\section*{Negative resistance of an avalanching p-i-n layer: the assumption of equal ionisation rates}

\subsection*{Premises}

\begin{itemize}
\item Steady state, one dimension, fixed temperature. The layer $0\le x\le W$ is undoped and has permittivity $\varepsilon$. The n contact is at $x=0$, the p contact at $x=W$.
\item Reverse bias: the field $E>0$ points along $+x$. Holes drift along $+x$, electrons along $-x$, both at the same saturated speed $v$. No diffusion, recombination or thermal generation.
\item An electron creates $\alpha_n(E)$ pairs per unit path, a hole $\alpha_p(E)$. Both rates are positive, smooth functions of the local field.
\item The current densities $J_n$ and $J_p$ count positive along $+x$; their sum $J$ is independent of $x$. The contacts inject no carriers: $J_p(0)=0$ and $J_n(W)=0$.
\item $V$ is the voltage across the layer, $V=W\langle E\rangle$. Angle brackets denote the average over the layer. A prime denotes $d/dE$.
\end{itemize}

Continuity and Poisson's equation:
\begin{equation}
\frac{dJ_p}{dx}=\alpha_nJ_n+\alpha_pJ_p ,\qquad
\varepsilon\frac{dE}{dx}=\frac{J_p-J_n}{v}.
\end{equation}
Define
\begin{equation}
\xi=\frac{x}{W}-\frac12 ,\qquad u=\frac{J_p-J_n}{J},\qquad \kappa=\frac{JW}{\varepsilon v}.
\end{equation}
The quantity $\kappa$ is a field and measures the mobile charge. The problem becomes
\begin{equation}\label{eq:sys}
\frac{du}{d\xi}=W\left[\alpha_n(1-u)+\alpha_p(1+u)\right],\qquad
\frac{dE}{d\xi}=\kappa u ,\qquad u(\pm\tfrac12)=\pm1 .
\end{equation}
It is solved below as a series in $\kappa$, through second order.

\subsection*{Equal rates, and where the assumption enters}

Put $\alpha_n=\alpha_p=\alpha$, with $\alpha'>0$. Then $du/d\xi=2W\alpha(E)$, and integration across the layer gives the breakdown condition
\begin{equation}\label{eq:cond0}
W\langle\alpha(E)\rangle=1 .
\end{equation}
For $J\to0$ the field is uniform. Its value $E_0$ obeys $W\alpha(E_0)=1$; the voltage is $V_0=WE_0$, and $u=2\xi$. With this $u$, Poisson's equation gives
\begin{equation}
E=\langle E\rangle+\kappa\left(\xi^2-\tfrac1{12}\right)+O(\kappa^2).
\end{equation}
Expand \eqref{eq:cond0} about $E_0$:
\begin{equation}
\alpha'\,\langle E-E_0\rangle+\tfrac12\alpha''\,\langle(E-E_0)^2\rangle=O(\kappa^3).
\end{equation}
The second term is of order $\kappa^2$, so the mean field has no shift of order $\kappa$. With $\langle(\xi^2-\tfrac1{12})^2\rangle=1/180$, the shift $\delta V=V-V_0$ is, to leading order,
\begin{equation}\label{eq:eq}
\delta V_{\rm eq}=-\frac{\alpha''}{\alpha'}\,\frac{J^2W^3}{360\,\varepsilon^2v^2}.
\end{equation}
For $\alpha''>0$ the differential resistance per area, $dV/dJ=2\,\delta V_{\rm eq}/J$, is negative. It vanishes as $J\to0$.

Equality of the rates was used twice.
\begin{enumerate}
\item It removed $u$ from the right side of the first equation in \eqref{eq:sys}. Every point of the layer then has the same weight in \eqref{eq:cond0}, and a field distortion of zero mean has no first-order effect. Hence no term linear in $J$.
\item It made $u$ linear in $\xi$ at zero order. Hence the symmetric parabola and its variance $1/180$.
\end{enumerate}
Now drop the equality and keep all premises of the list.

\subsection*{Breakdown condition for unequal rates}

Describe the two rates by the logarithm of their ratio and by their logarithmic mean:
\begin{equation}\label{eq:def}
L(E)=\ln\frac{\alpha_n}{\alpha_p},\qquad \alpha(E)=\frac{\alpha_n-\alpha_p}{L}.
\end{equation}
Conversely,
\begin{equation}\label{eq:rates}
\alpha_n=\frac{\alpha L}{1-e^{-L}},\qquad \alpha_p=\frac{\alpha L}{e^{L}-1}.
\end{equation}
Both tend to $\alpha$ as $L\to0$. Convention: equal and unequal rates are compared at the same function $\alpha(E)$, with $\alpha'>0$ and $\alpha''\ne0$.

Introduce
\begin{equation}\label{eq:U}
U(\theta,L)=\frac{\cosh(L/2)-e^{-L\theta}}{\sinh(L/2)}.
\end{equation}
For each $L$ it rises monotonically from $-1$ at $\theta=-\frac12$ to $+1$ at $\theta=\frac12$; for $L\to0$ it tends to $2\theta$. Substitution of \eqref{eq:rates} gives the identity
\begin{equation}\label{eq:id}
\alpha_n(1-U)+\alpha_p(1+U)=\alpha\,\partial_\theta U .
\end{equation}
Replace the unknown $u(\xi)$ by $\theta(\xi)$ through $u=U\bigl(\theta,L(E)\bigr)$. The chain rule, with $dE/d\xi=\kappa U$, gives
\begin{equation}
\frac{du}{d\xi}=\partial_\theta U\,\frac{d\theta}{d\xi}+\kappa L'\,U\,\partial_LU .
\end{equation}
By \eqref{eq:sys} and \eqref{eq:id} the left side equals $W\alpha\,\partial_\theta U$. Therefore
\begin{equation}\label{eq:theta}
\frac{d\theta}{d\xi}=W\alpha(E)-\kappa L'(E)\,\varphi\bigl(\theta,L(E)\bigr),\qquad \theta(\pm\tfrac12)=\pm\tfrac12 ,
\end{equation}
where
\begin{equation}\label{eq:phi}
\varphi(\theta,L)=\frac{U\,\partial_LU}{\partial_\theta U}
=\frac{U(\theta,L)}{L}\left[\theta+\tfrac12U(-\theta,L)\right].
\end{equation}
Integrate \eqref{eq:theta} across the layer:
\begin{equation}\label{eq:cond}
W\langle\alpha(E)\rangle=1+\kappa\,\langle L'\varphi\rangle .
\end{equation}
This replaces \eqref{eq:cond0}; no expansion has been made. Two consequences:
\begin{itemize}
\item For $J\to0$ the condition is again $W\alpha(E_0)=1$. Thus $E_0$ and $V_0$ are unchanged, and $\theta=\xi$.
\item The new term carries one power of $\kappa$ and is proportional to $L'$. A ratio of rates that does not depend on the field leaves \eqref{eq:cond0} intact.
\end{itemize}

\subsection*{First correction: a term linear in the current}

Expand
\begin{equation}
E=E_0+\kappa E_1+\kappa^2E_2+\dots ,\qquad
\theta=\xi+\kappa\theta_1+\kappa^2\theta_2+\dots ,
\end{equation}
with $\theta_1=\theta_2=0$ at both contacts. From here on $\alpha$, $L$ and their derivatives are taken at $E_0$, and $U$, $\varphi$ at $\theta=\xi$. Write $a=\alpha'/\alpha=W\alpha'$.

Poisson's equation at first order is $dE_1/d\xi=U$. Using $\langle e^{\pm L\xi}\rangle=(2/L)\sinh(L/2)$, split the solution into its mean $m$ and a part $f$ of zero mean:
\begin{equation}\label{eq:f}
E_1=m+f(\xi),\qquad
f=\xi\coth\frac L2+\frac{e^{-L\xi}}{L\sinh(L/2)}-\frac{2}{L^2}.
\end{equation}
The profile is tilted:
\begin{equation}
f(\tfrac12)-f(-\tfrac12)=\langle U\rangle=\coth\frac L2-\frac2L .
\end{equation}
For $L>0$ this is positive: the layer holds more holes than electrons, and the field is higher at the p contact than at the n contact.

Equation \eqref{eq:theta} at first order:
\begin{equation}\label{eq:th1}
\frac{d\theta_1}{d\xi}=aE_1-L'\varphi .
\end{equation}
The left side averages to zero, so
\begin{equation}\label{eq:m}
m=\frac{L'}{a}\,F(L),\qquad F(L)=\langle\varphi\rangle .
\end{equation}
By \eqref{eq:phi}, $F$ needs two averages:
\begin{align}
\langle\xi U\rangle&=\frac{\coth(L/2)}{L}-\frac{2}{L^2},\\
\langle U(\xi,L)\,U(-\xi,L)\rangle&=1+\frac{2}{\sinh^2(L/2)}-\frac{4\coth(L/2)}{L}.
\end{align}
Add the first to half the second and divide by $L$:
\begin{equation}\label{eq:F}
F(L)=\frac1L\left[\frac12+\frac{1}{\sinh^2(L/2)}-\frac{\coth(L/2)}{L}-\frac{2}{L^2}\right].
\end{equation}
The voltage shift at this order is $W\kappa m=r_0J$, with
\begin{equation}\label{eq:r0}
\boxed{\;r_0=\frac{\alpha}{\alpha'}\,L'\,F(L)\,\frac{W^2}{\varepsilon v}\;}
\end{equation}
This is the differential resistance per area in the limit $J\to0$. It does not contain $\alpha''$.

Sign of $r_0$: write \eqref{eq:F} in terms of $\cosh L$ and $\sinh L$ and expand,
\begin{equation}
L^3\sinh^2(L/2)\,F(L)=\sum_{k=3}^{\infty}(k-2)\left(k+\tfrac12\right)\frac{L^{2k}}{(2k)!}.
\end{equation}
All coefficients are positive, so $F$ has the sign of $L$, and $r_0$ has the sign of $LL'$. If the ratio of the rates moves towards 1 as the field rises, $r_0<0$. If it moves away from 1, $r_0>0$, and the characteristic starts with a positive slope even for $\alpha''>0$.

\subsection*{The quadratic term}

Equation \eqref{eq:theta} at second order:
\begin{equation}
\frac{d\theta_2}{d\xi}=aE_2+\frac{\alpha''}{2\alpha}E_1^2
-\left(L''\varphi+L'^2\,\partial_L\varphi\right)E_1-L'\,\theta_1\,\partial_\xi\varphi .
\end{equation}
Average it; the left side again gives zero. Integrate the last term by parts and use \eqref{eq:th1}:
\begin{equation}
\langle\theta_1\,\partial_\xi\varphi\rangle=-a\langle\varphi E_1\rangle+L'\langle\varphi^2\rangle .
\end{equation}
This fixes $\langle E_2\rangle$ in terms of known functions:
\begin{align}
a\langle E_2\rangle&=-\frac{\alpha''}{2\alpha}\left(m^2+S\right)+T,\\
T&=(L''-aL')\langle\varphi E_1\rangle+L'^2\left[\langle E_1\partial_L\varphi\rangle+\langle\varphi^2\rangle\right].\label{eq:T}
\end{align}
Here $S$ is the variance of the profile \eqref{eq:f}:
\begin{equation}\label{eq:S}
S(L)=\langle f^2\rangle=\left(\frac1{12}-\frac{2}{L^2}\right)\coth^2\frac L2+\frac{6}{L^3}\coth\frac L2-\frac{4}{L^4}.
\end{equation}
The voltage shift at this order is $W\kappa^2\langle E_2\rangle$. Express it as a multiple of \eqref{eq:eq}:
\begin{equation}\label{eq:res}
\boxed{\;\delta V=r_0J+\Gamma\,\delta V_{\rm eq}+O(J^3),\qquad
\Gamma=180\left(m^2+S\right)-360\,\frac{\alpha}{\alpha''}\,T\;}
\end{equation}
For a field-independent ratio, $m=T=0$, so $r_0=0$ and $\Gamma=180\,S(L)$. This isolates the second use of the assumption, the shape of the field profile. The first use, the equal weighting, is undone by $m$ and $T$.

\subsection*{Nearly equal rates}

Let $L$, $L'$ and $L''$ be proportional to one small parameter. Exchanging electrons with holes and mirroring the layer maps \eqref{eq:sys} onto itself with $L\to-L$ and the same $V$. The correction is therefore even in that parameter and starts at second order. Expansion of \eqref{eq:phi} and \eqref{eq:f}:
\begin{align}
\varphi&=\left(\tfrac14-\xi^2\right)\left[\xi+\tfrac L2\left(\tfrac14-\tfrac13\xi^2\right)\right]+O(L^2),\\
f&=\xi^2-\tfrac1{12}+L\left(\tfrac14\xi-\tfrac13\xi^3\right)+O(L^2).
\end{align}
The leading terms of the averages follow by integrating polynomials:
\begin{equation}
F\simeq\frac{7L}{360},\qquad
\langle\varphi f\rangle\simeq\frac{L}{945},\qquad
\langle f\,\partial_L\varphi\rangle+\langle\varphi^2\rangle\simeq\frac1{2160}.
\end{equation}
Expansion of \eqref{eq:S} gives $180\,S\simeq1+47L^2/84$. The mean $m$ is of second order and enters $\Gamma$ at fourth order. Through second order,
\begin{align}
r_0&\simeq\frac{7}{360}\,\frac{\alpha}{\alpha'}\,LL'\,\frac{W^2}{\varepsilon v},\label{eq:weakr}\\
\Gamma&\simeq1+\frac{47}{84}L^2-\frac{\alpha}{\alpha''}\left[\frac{8}{21}L\,(L''-aL')+\frac16L'^2\right].\label{eq:weakG}
\end{align}
Equal rates return $r_0=0$ and $\Gamma=1$, which is \eqref{eq:eq}. For any $LL'\ne0$, the linear term exceeds $\delta V_{\rm eq}$ in magnitude at sufficiently small $J$.

\subsection*{Size in a silicon layer}

Take $W=5\ \mu$m at $300$ K. The relative permittivity of silicon is $11.7$ (compiled value, Ioffe Institute). For the rates assume the model
\begin{equation}
\alpha(E)=A\,e^{-b/E},\qquad L(E)=\frac{\Delta}{E},
\end{equation}
with assumed parameters $A=100\ \mu\mathrm{m}^{-1}$, $b=160$ V/$\mu$m and $\Delta=60$ V/$\mu$m, and an assumed speed $v=10^{7}$ cm/s. The numbers below belong to this model.

With $\beta=\ln(AW)=6.21$, the breakdown field is $E_0=b/\beta=25.7$ V/$\mu$m and $V_0=129$ V. At this field $L=2.33$, so $\alpha_n/\alpha_p=10.3$. The derivatives are
\begin{equation}
a=\frac{\beta}{E_0},\qquad \frac{\alpha''}{\alpha'}=\frac{\beta-2}{E_0},\qquad
L'=-\frac{L}{E_0},\qquad L''=\frac{2L}{E_0^2}.
\end{equation}
Define the current scale $J_0=\varepsilon vE_0/W=5.33$ kA/cm$^2$. Equations \eqref{eq:eq} and \eqref{eq:r0} become
\begin{equation}
\frac{\delta V_{\rm eq}}{V_0}=-\frac{\beta-2}{360}\left(\frac{J}{J_0}\right)^2,\qquad
\frac{r_0J}{V_0}=-\frac{LF(L)}{\beta}\,\frac{J}{J_0}.
\end{equation}
Both are negative, since $\beta>2$ and $LF>0$.

\paragraph{Linear term.} Equation \eqref{eq:F} gives $F=0.0376$. Hence $m=-0.0141$ and
\begin{equation}
r_0=-0.340\ \mathrm{m\Omega\,cm^2}.
\end{equation}

\paragraph{Quadratic term.} The changed profile alone gives $180\,S=3.54$. Including $m$, and $T$ from quadrature of \eqref{eq:T}, gives $\Gamma=2.93$. At the same $L$, the forms \eqref{eq:weakr} and \eqref{eq:weakG} for nearly equal rates give $-0.410\ \mathrm{m\Omega\,cm^2}$ and $3.36$. The values used below are those of \eqref{eq:r0} and \eqref{eq:res}.

\paragraph{Range.} The magnitude of $E_1$ is largest at the p contact, where $E_1=0.318$. The first-order relative change of $\alpha$ there is
\begin{equation}
\mu=a\kappa E_1(\tfrac12)=\frac{J}{J_\mu},\qquad J_\mu=2.70\ \mathrm{kA/cm^2}.
\end{equation}
Truncating the series presumes $\mu\ll1$. The terms of \eqref{eq:res} at three currents:

\begin{center}
\begin{tabular}{cccccc}
\hline
$J$ (A/cm$^2$) & $\mu$ & $\delta V_{\rm eq}$ (mV) & $r_0J$ (mV) & $\Gamma\,\delta V_{\rm eq}$ (mV) & $r_0J+\Gamma\,\delta V_{\rm eq}$ (mV)\\
\hline
$100$ & $0.037$ & $-0.530$ & $-34.0$ & $-1.55$ & $-35.5$\\
$200$ & $0.074$ & $-2.12$ & $-68.0$ & $-6.21$ & $-74.2$\\
$500$ & $0.19$ & $-13.2$ & $-170$ & $-38.8$ & $-209$\\
\hline
\end{tabular}
\end{center}

\paragraph{Comparison.} The expressions $r_0J$ and $\delta V_{\rm eq}$ are equal at
\begin{equation}
J_\times=\frac{360\,LF(L)}{\beta(\beta-2)}\,J_0=6.42\ \mathrm{kA/cm^2}.
\end{equation}
This lies above $J_\mu$. Throughout $\mu<1$, the linear correction of this model is therefore larger in magnitude than the equal-rate term it corrects.

With unequal rates the voltage falls from $J=0$ with the finite slope $r_0$, whereas the equal-rate parabola starts flat. The figure shows both shifts $\delta V$ against $J$, and the two terms of \eqref{eq:res} separately, for the model layer with $W=5\ \mu$m and $L=2.33$. At $J=500$ A/cm$^2$, where $\mu=0.19$, the shift is $-209$ mV against $-13.2$ mV for equal rates, and the linear term supplies $-170$ mV of it.

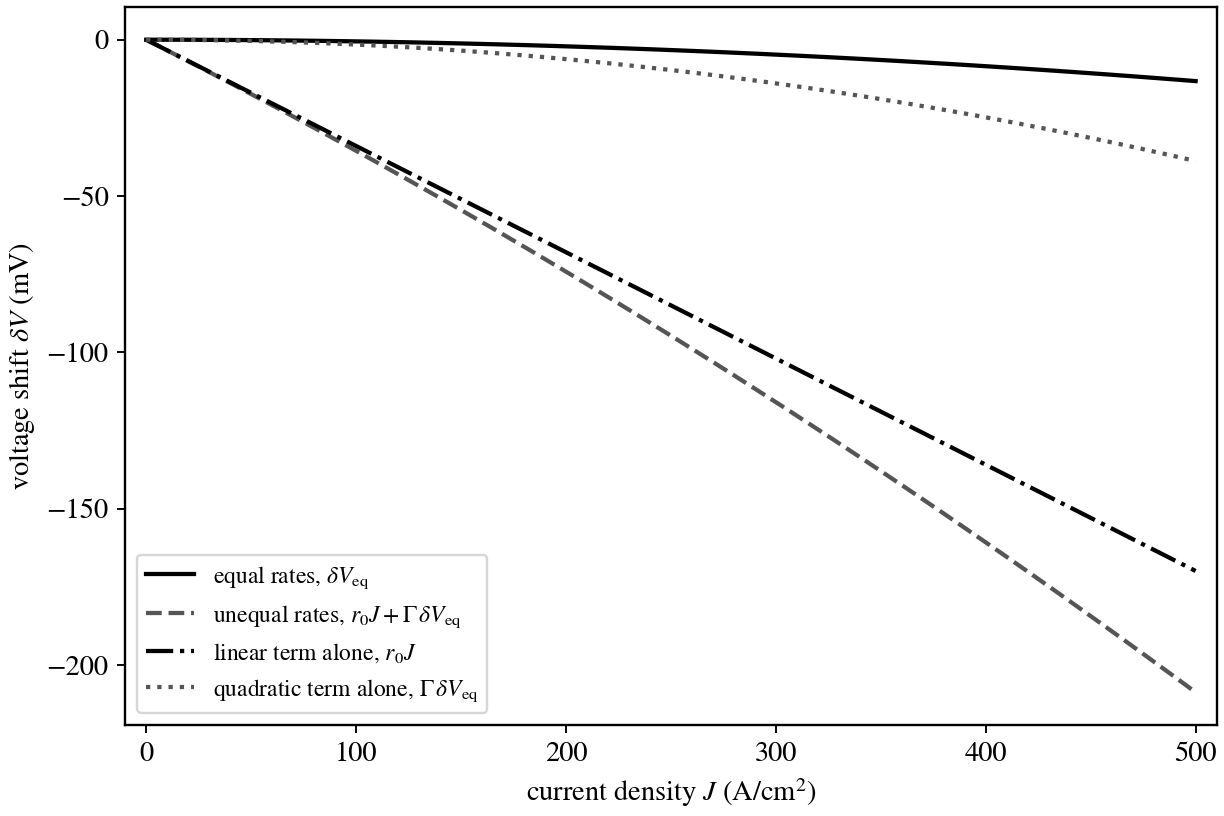

At $J=500$ A/cm$^2$, equal rates give $dV/dJ=-0.0530\ \mathrm{m\Omega\,cm^2}$. Unequal rates give
\begin{equation}
\frac{dV}{dJ}\simeq r_0+\frac{2\Gamma\,\delta V_{\rm eq}}{J}=-0.495\ \mathrm{m\Omega\,cm^2}.
\end{equation}
The differential resistance stays negative, and its magnitude is larger by a factor of $9.3$.